# No time axis: can I still get the period?

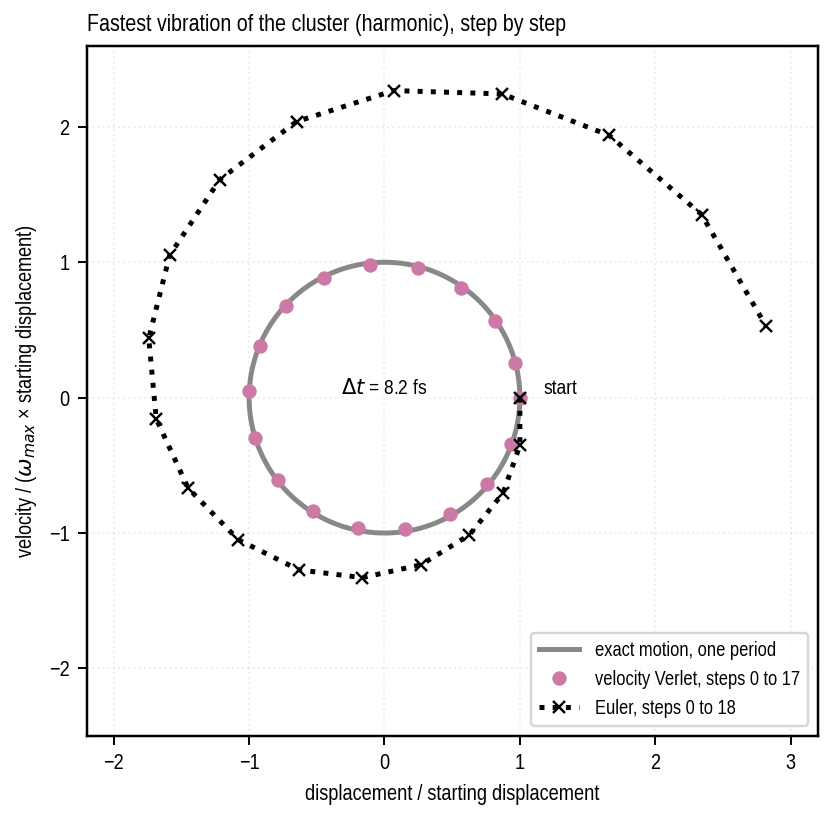

> **Q:** This plots velocity against displacement for the fastest vibration of a five-atom model cluster, treated as harmonic. I need its period in femtoseconds, and I have to decide whether Euler with a smaller time step would do. Can I get either from the figure?

Yes, both. The markers are your clock: each one comes 8.2 fs after the one before.

## The period, two ways

**Count the pink dots.** They run clockwise from "start", and step 17 stops just short of a full turn. Compare the gap that is left with the usual spacing between dots, and call that fraction $f$. Then

$$T \approx (17+f)\times 8.2\ \text{fs}.$$

Even before you judge $f$, you know that $T$ lies between 139 and 148 fs.

**Check it with a single Euler step.** Look at the first black cross after the start, directly below it. The atoms start at rest, so Euler leaves the displacement alone and changes only the velocity, using the starting acceleration $-\omega_{max}^2x_0$, where $x_0$ is the starting displacement. In the units of the vertical axis, the drop is exactly $\omega_{max}\Delta t$. I read 0.35, so

$$\omega_{max} \approx \frac{0.35}{8.2\ \text{fs}} = 0.0427\ \text{fs}^{-1}, \qquad T=\frac{2\pi}{\omega_{max}}\approx 147\ \text{fs}.$$

A reading error of 0.01 shifts this by about 4 fs. Does your value from the dots fall within that margin?

## Would a smaller step rescue Euler?

That first step also shows why the crosses spiral outwards. It leaves the circle along the tangent, at right angles to the radius, and every later Euler step does the same from wherever it stands. By Pythagoras, each step multiplies the squared distance from the centre by $1+(\omega_{max}\Delta t)^2$. On these axes that squared distance is proportional to the vibration's energy, so the energy grows at every step, however small $\Delta t$ is.

Suppose you accept a 1% energy gain per period. With $N$ small steps per period, $\omega_{max}\Delta t = 2\pi/N$, and the gain is about

$$N\left(\frac{2\pi}{N}\right)^2=\frac{4\pi^2}{N}.$$

Setting this to 0.01 gives $N\approx 4000$, or a time step of roughly 0.04 fs. And the gain still compounds from one period to the next.

Now look back at how few pink dots go round the ring without spiralling away. Velocity Verlet also needs just one new force evaluation per step, so I'd use Verlet.

The calculation behind this took 0.19 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
